\section*{The local power law of an emission line with relativistic splitting}

Copper-like terbium, Tb$^{36+}$, has nuclear charge $Z=65$. We describe it as a core of $N=28$ electrons, filling the shells $n=1,2,3$, and one valence electron with $n=4$. We follow the photon energy $E$ of the line $4p_{3/2}\to4s_{1/2}$ along the isoelectronic sequence, that is, as $Z$ changes at fixed electron number. Write the screened charge as $x=Z-\sigma$, with a constant $\sigma$, and treat $x$ as continuous. The local exponent
\begin{equation}
p=\frac{d\ln E}{d\ln x}
\label{eq:def}
\end{equation}
is the slope of $E$ against $x$ on logarithmic axes. A model with three states gives both $E$ and $p$ in closed form. At each prompt, work out an answer before reading on.

\subsection*{1. The model}

Lengths are in Bohr radii and angular momenta in units of $\hbar$. Energies are in units of the hartree, $E_h=\alpha^2m_ec^2$, unless $E_h$ or eV is written; $\alpha$ is the fine-structure constant. The valence electron is at distance $R$ from a fixed point nucleus, and $\rho=xR$ is the scaled distance. There are three premises.

First, the core is frozen and acts through a local central potential, without exchange. Its assumed shape is exponential, with a size that shrinks as $1/x$:
\begin{equation}
V(R)=-\frac{Z}{R}+\frac{N\,(1-e^{-\kappa xR})}{R}.
\end{equation}
We fix $\kappa$ by requiring that the core term at the nucleus, $N\kappa x$, equal the value produced by $N$ hydrogenic electrons bound to the charge $x$. Each such electron contributes $\langle1/R\rangle=x/n^2$, so a full shell of $2n^2$ electrons contributes $2x$, and three shells contribute $6x$. Hence $\kappa=6/N=3/14$.

Second, we take $\alpha x<1$ and keep relativity to order $\alpha^2$, evaluating its terms in the Coulomb potential $-x/R$. With the kinetic energy $T=-\nabla^2/2$, the Hamiltonian is $H=H_0+U+H_{\rm rel}$, where
\begin{equation}
H_0=T-\frac{x}{R},\qquad
U=x\,\frac{N-\sigma-Ne^{-\kappa\rho}}{\rho},
\label{eq:U}
\end{equation}
\begin{equation}
H_{\rm rel}=-\frac{\alpha^2}{2}T^2
+\frac{\pi\alpha^2x}{2}\,\delta^3(\mathbf R)
+\frac{\alpha^2x}{2R^3}\,\mathbf L\cdot\mathbf S .
\label{eq:rel}
\end{equation}
The three terms of $H_{\rm rel}$ are the mass--velocity, Darwin and spin--orbit terms.

Third, $H$ is restricted to the $n=4$ eigenfunctions of $H_0$, which is first-order degenerate perturbation theory in $U$ and $H_{\rm rel}$. Every term conserves $l$ and $m_j$, and the level energies do not depend on $m_j$. We may therefore work in the closed block of $s$ and $p$ states with $m_j=1/2$:
\begin{equation}
|1\rangle=|4s,\,m_l=0,\uparrow\rangle,\quad
|2\rangle=|4p,\,m_l=0,\uparrow\rangle,\quad
|3\rangle=|4p,\,m_l=1,\downarrow\rangle .
\end{equation}
This is the smallest basis that holds the lower level and both members of the $4p$ doublet.

\begin{quote}
\textbf{Predict.} Hydrogenic binding energies grow as $x^2$. Does the photon energy contain a term in $x^2$? Which powers of $x$ do $U$ and $H_{\rm rel}$ supply?
\end{quote}

All three states have the same eigenvalue of $H_0$, namely $-x^2/32$, so the term in $x^2$ cancels from their differences. In the variable $\rho$ the shapes of the orbitals do not depend on $x$. The potential $U$ is $x$ times a function of $\rho$, so its matrix elements are proportional to $x$. The operator $T$ scales as $x^2$, while $\delta^3(\mathbf R)$ and $R^{-3}$ scale as $x^3$. Each term of Eq.~\eqref{eq:rel} is therefore proportional to $x^4$.

\subsection*{2. The linear term}

The hydrogenic radial functions, normalised by $\int_0^\infty f^2\rho^2\,d\rho=1$, are
\begin{equation}
f_s=\frac14\left(1-\frac{3\rho}{4}+\frac{\rho^2}{8}-\frac{\rho^3}{192}\right)e^{-\rho/4},
\end{equation}
\begin{equation}
f_p=\frac{1}{16}\sqrt{\frac53}\;\rho\left(1-\frac{\rho}{4}+\frac{\rho^2}{80}\right)e^{-\rho/4}.
\end{equation}
Each average below follows by expanding the polynomial and using $\int_0^\infty\rho^ke^{-\mu\rho}\,d\rho=k!/\mu^{k+1}$. In particular,
\begin{equation}
\langle\rho^{-1}\rangle_s=\langle\rho^{-1}\rangle_p=\frac1{16},\quad
\langle\rho^{-2}\rangle_s=\frac1{32},\quad
\langle\rho^{-2}\rangle_p=\frac1{96},\quad
\langle\rho^{-3}\rangle_p=\frac1{192}.
\label{eq:moments}
\end{equation}

\begin{quote}
\textbf{Predict.} Which orbital does $U$ place lower, $4s$ or $4p$? Does the part $(N-\sigma)/\rho$ of $U$ contribute to the gap?
\end{quote}

That part shifts both orbitals equally, because they have the same $\langle\rho^{-1}\rangle$. The gap comes from the attractive exponential part of Eq.~\eqref{eq:U}. With $t=2\kappa=3/7$,
\begin{equation}
\left\langle\frac{e^{-\kappa\rho}}{\rho}\right\rangle_s=\frac{1+12t^2+18t^4+4t^6}{16(1+t)^8},\qquad
\left\langle\frac{e^{-\kappa\rho}}{\rho}\right\rangle_p=\frac{1+10t^2+10t^4}{16(1+t)^8}.
\end{equation}
Subtracting gives $\langle U\rangle_p-\langle U\rangle_s=ax$, with
\begin{equation}
a=\frac{N\,t^2\,(1+4t^2+2t^4)}{8(1+t)^8}\,E_h .
\label{eq:a}
\end{equation}
This is positive for every $t>0$. The $4s$ electron feels more of the incompletely screened nucleus and lies lower. The coefficient $a$ contains neither $x$ nor $\sigma$.

\subsection*{3. The quartic term}

Measure the relativistic shifts in the unit
\begin{equation}
B=bx^4,\qquad b=\frac{\alpha^2E_h}{256}.
\label{eq:b}
\end{equation}
For an $n=4$ eigenfunction $\psi$ of $H_0$ we have $T\psi=x^2(\rho^{-1}-1/32)\psi$. The squared norm of this function is
\begin{equation}
\langle T^2\rangle=x^4\left(\langle\rho^{-2}\rangle-\frac{3}{1024}\right).
\end{equation}
By Eq.~\eqref{eq:moments}, the mass--velocity shift is $-29B/8$ for $4s$ and $-23B/24$ for $4p$.

The Darwin term needs the density at the nucleus, which is $x^3/(64\pi)$ for $4s$ and zero for $4p$. It raises $4s$ by $2B$, making the total relativistic shift of that level $-13B/8$. Before spin--orbit coupling, relativity thus widens the gap by $13B/8-23B/24=2B/3$.

The spin--orbit term vanishes for $4s$. For $4p$ it is $(\alpha^2x^4/384)\,\mathbf L\cdot\mathbf S=(2B/3)\,\mathbf L\cdot\mathbf S$. From $\mathbf L\cdot\mathbf S=L_zS_z+(L_+S_-+L_-S_+)/2$, with Condon--Shortley phases, its angular factor in the basis $|2\rangle,|3\rangle$ is
\begin{equation}
\mathbf L\cdot\mathbf S=\begin{pmatrix}0&1/\sqrt2\\ 1/\sqrt2&-1/2\end{pmatrix}.
\end{equation}
Taking the $4s$ level as the zero of energy, we obtain the whole model:
\begin{equation}
H=ax\,P+bx^4\,Q,\qquad
P=\begin{pmatrix}0&0&0\\0&1&0\\0&0&1\end{pmatrix},\qquad
Q=\frac13\begin{pmatrix}0&0&0\\0&2&\sqrt2\\0&\sqrt2&1\end{pmatrix}.
\label{eq:H}
\end{equation}

\begin{quote}
\textbf{Predict.} Square the matrix $Q$. What are its eigenvalues? Do both emission lines acquire a term in $x^4$?
\end{quote}

One finds $Q^2=Q$ with trace one, so $Q$ has the eigenvalue $1$ once and the eigenvalue $0$ twice. It also commutes with $P$, so the two matrices share eigenvectors that do not depend on $x$. Besides $|1\rangle$ these are
\begin{equation}
|4p_{1/2}\rangle=-\sqrt{\tfrac13}\,|2\rangle+\sqrt{\tfrac23}\,|3\rangle,\qquad
|4p_{3/2}\rangle=\sqrt{\tfrac23}\,|2\rangle+\sqrt{\tfrac13}\,|3\rangle .
\end{equation}
The labels follow from $Q=\tfrac23(1+\mathbf L\cdot\mathbf S)$ on the $p$ states, since $\mathbf L\cdot\mathbf S=-1$ for $j=1/2$ and $\mathbf L\cdot\mathbf S=1/2$ for $j=3/2$. The photon energies of the two lines to $4s_{1/2}$ are
\begin{equation}
E_{1/2}=ax,\qquad E\equiv E_{3/2}=ax+bx^4 .
\label{eq:E}
\end{equation}
The $4s_{1/2}$ and $4p_{1/2}$ levels have equal relativistic shifts, which cancel in $E_{1/2}$. The quartic term of $E$ is the doublet splitting itself. No expansion in $bx^4/(ax)$ was made in solving Eq.~\eqref{eq:H}.

\subsection*{4. The local exponent}

\begin{quote}
\textbf{Predict.} If the two terms of $E$ are equal, what is $p$? Can $p$ decrease as $x$ grows?
\end{quote}

The following steps use nothing but the form $E=ax+bx^4$ with constants $a,b>0$, so they hold for any transition of that form. Inserting it in Eq.~\eqref{eq:def} gives
\begin{equation}
p=\frac{ax+4bx^4}{ax+bx^4}=\frac{1+4r}{1+r},\qquad r=\frac{bx^3}{a}.
\label{eq:p}
\end{equation}
Let $w=r/(1+r)$ be the share of the quartic term in $E$. Then $p=(1-w)+4w=1+3w$ is the mean of the powers $1$ and $4$, weighted by their shares of the energy. Thus $1<p<4$, with $p\to1$ as $r\to0$ and $p\to4$ as $r\to\infty$. Since $dr/d\ln x=3r$,
\begin{equation}
\frac{dp}{d\ln x}=\frac{9r}{(1+r)^2}>0 .
\end{equation}
The exponent rises monotonically along the sequence. The two terms are equal at $x_c=(a/b)^{1/3}$, where $r=1$ and $p=5/2$.

In the three-state model the linear term is itself a photon energy, so $1-w=E_{1/2}/E$. In terms of the wavelengths $\lambda_j=hc/E_j$,
\begin{equation}
p=4-3\,\frac{E_{1/2}}{E_{3/2}}=4-3\,\frac{\lambda_{3/2}}{\lambda_{1/2}} .
\label{eq:doublet}
\end{equation}
Within the model, the two lines of a single ion determine the local slope of the sequence.

\subsection*{5. Numbers for Tb$^{36+}$}

Take an assumed screening constant $\sigma=14$, half the core charge, so that $x=51$. The photon energies, wavelengths and exponents given below for individual ions rest on this value and on the assumed core potential, and are results of the model. Equations~\eqref{eq:a} and \eqref{eq:b} give $a=1.817$~eV and $b=0.00566$~meV. The linear term is 92.7~eV and the quartic term is 38.3~eV. Their sum is $E=131.0$~eV, and the wavelengths are $\lambda_{3/2}=9.466$~nm and $\lambda_{1/2}=13.38$~nm.

\begin{quote}
\textbf{Predict.} The quartic term supplies less than a third of the photon energy. Is $p$ nearer to $1$ or to $2$?
\end{quote}

It is nearer to $2$, because the share enters $p=1+3w$ with a factor of three. Here $r=0.413$ and $w=0.292$, so $p=1.88$. Equation~\eqref{eq:doublet} gives the same value from the two wavelengths.

This exponent refers to the screened charge. Because $d\ln x/d\ln Z=Z/x$, the exponent with respect to the nuclear charge is $d\ln E/d\ln Z=pZ/x$, which is 2.39 for this ion.

\begin{quote}
\textbf{Predict.} Extend the local power law from terbium to another charge $yx$ by writing $E_{\rm pl}=E(x)\,y^p$. Is the estimate too high or too low? Does the answer depend on whether $y>1$ or $y<1$?
\end{quote}

The weighted inequality of the arithmetic and geometric means gives
\begin{equation}
\frac{E(yx)}{E(x)}=(1-w)\,y+w\,y^4\;\ge\;y^{(1-w)+4w}=y^p ,
\end{equation}
with equality at $y=1$ and nowhere else. The estimate is too low on both sides. For the next ion, Dy$^{37+}$, the model gives 135.89~eV and the power law gives 135.84~eV, a shortfall of 0.035 percent. The table extends the comparison to more distant ions, with $\sigma$ held fixed and $E_{\rm pl}$ anchored at terbium.

Compared with the full energy $E=ax+bx^4$ on logarithmic axes, at fixed $a$ and $b$, the power law $E_{\rm pl}$ is the tangent at terbium, $x=51$, with slope $p=1.88$. The curve of $E$ bends upward, so the tangent falls below it on both sides. The figure also shows the two terms separately: $E$ follows the linear term at small $x$ and approaches the quartic term beyond their crossing at $x_c=68.5$.

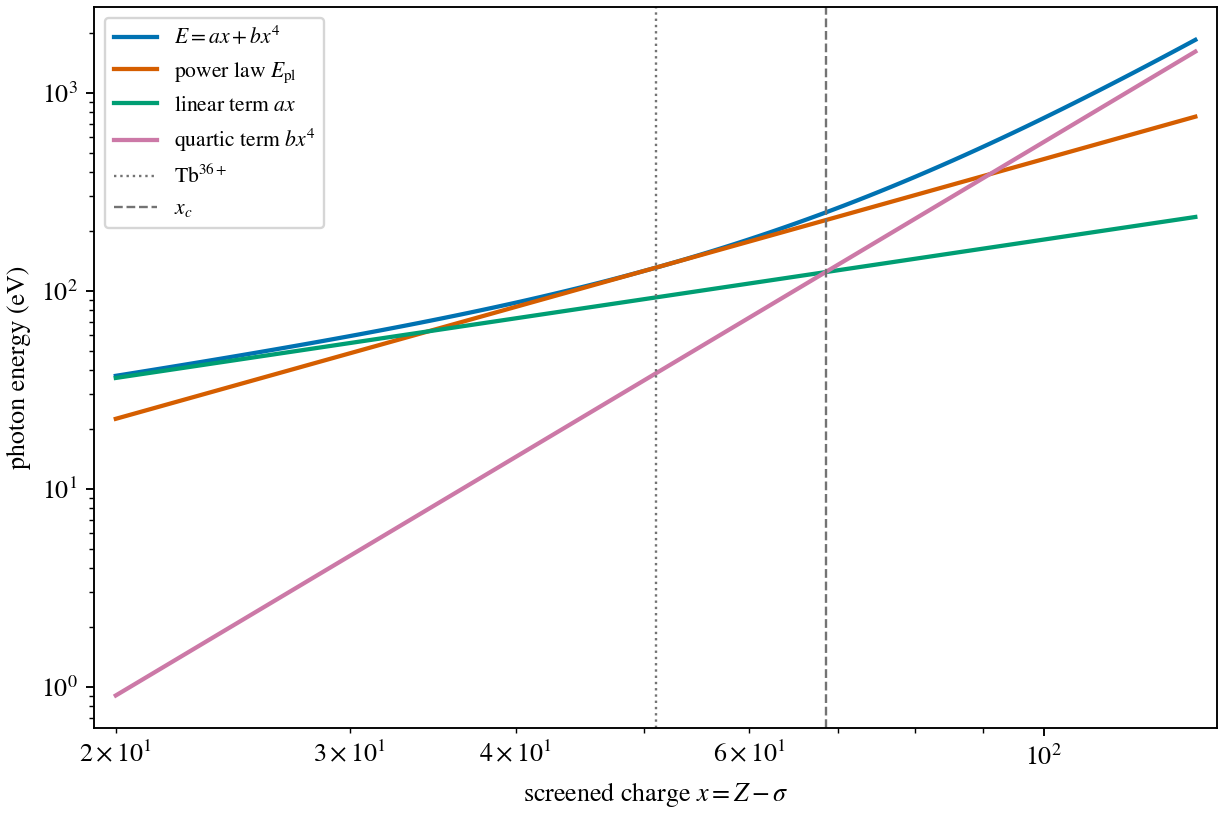

\begin{center}
\begin{tabular}{lcccccc}
\hline
Ion & $Z$ & $x$ & $r$ & $p$ & $E$ (eV) & $E_{\rm pl}$ (eV)\\
\hline
Zr$^{11+}$ & 40 & 26 & 0.055 & 1.16 & 49.8 & 37.0\\
Sn$^{21+}$ & 50 & 36 & 0.145 & 1.38 & 74.9 & 68.1\\
Tb$^{36+}$ & 65 & 51 & 0.413 & 1.88 & 131.0 & 131.0\\
W$^{45+}$ & 74 & 60 & 0.673 & 2.21 & 182.4 & 177.7\\
Bi$^{54+}$ & 83 & 69 & 1.023 & 2.52 & 253.7 & 231.0\\
\hline
\end{tabular}
\end{center}

\subsection*{6. The model and the general statement}

\begin{quote}
\textbf{Predict.} Does every transition within $n=4$ have $b>0$? Does the sequence cover the whole interval from $p=1$ to $p=4$?
\end{quote}

For the first question, use the Dirac fine-structure formula for a Coulomb field, to order $\alpha^2$:
\begin{equation}
\delta E_{nj}=-\frac{\alpha^2x^4}{2n^3}\left(\frac{1}{j+1/2}-\frac{3}{4n}\right)E_h .
\end{equation}
For $n=4$ it gives $-13B/8$ at $j=1/2$ and $-5B/8$ at $j=3/2$, in agreement with the three-state model. For a one-electron transition within $n=4$, from an upper level $j'$ to a lower level $j$, the quartic coefficient becomes
\begin{equation}
b_{j'j}=\frac{\alpha^2E_h}{128}\left(\frac{1}{j+1/2}-\frac{1}{j'+1/2}\right).
\end{equation}
Under our premises the condition $b>0$ therefore means that the upper level has the larger $j$. For equal $j$ the coefficient vanishes, and the line $4p_{1/2}\to4s_{1/2}$ keeps $p=1$ along the model sequence.

For the second question, note that $1$ and $4$ are the limits of Eq.~\eqref{eq:p}, while a sequence of ions covers a finite range of $r$. In the model the midpoint $p=5/2$ lies at $x_c=68.5$, or $Z=82.5$, between lead and bismuth. Moreover, the premise $\alpha x<1$ requires
\begin{equation}
r<\frac{b}{a\alpha^3}=\frac{E_h}{256\,\alpha\,a}.
\end{equation}
This bound on $r$ equals 8.01 and corresponds to $p=3.67$, whatever the value of $\sigma$. The model thus obeys the general law $p=(1+4r)/(1+r)$ at every charge within its premises and traverses part of the interval between the two limits: its exponent rises from 1.16 at Zr$^{11+}$, through 1.88 at Tb$^{36+}$, to 2.52 at Bi$^{54+}$.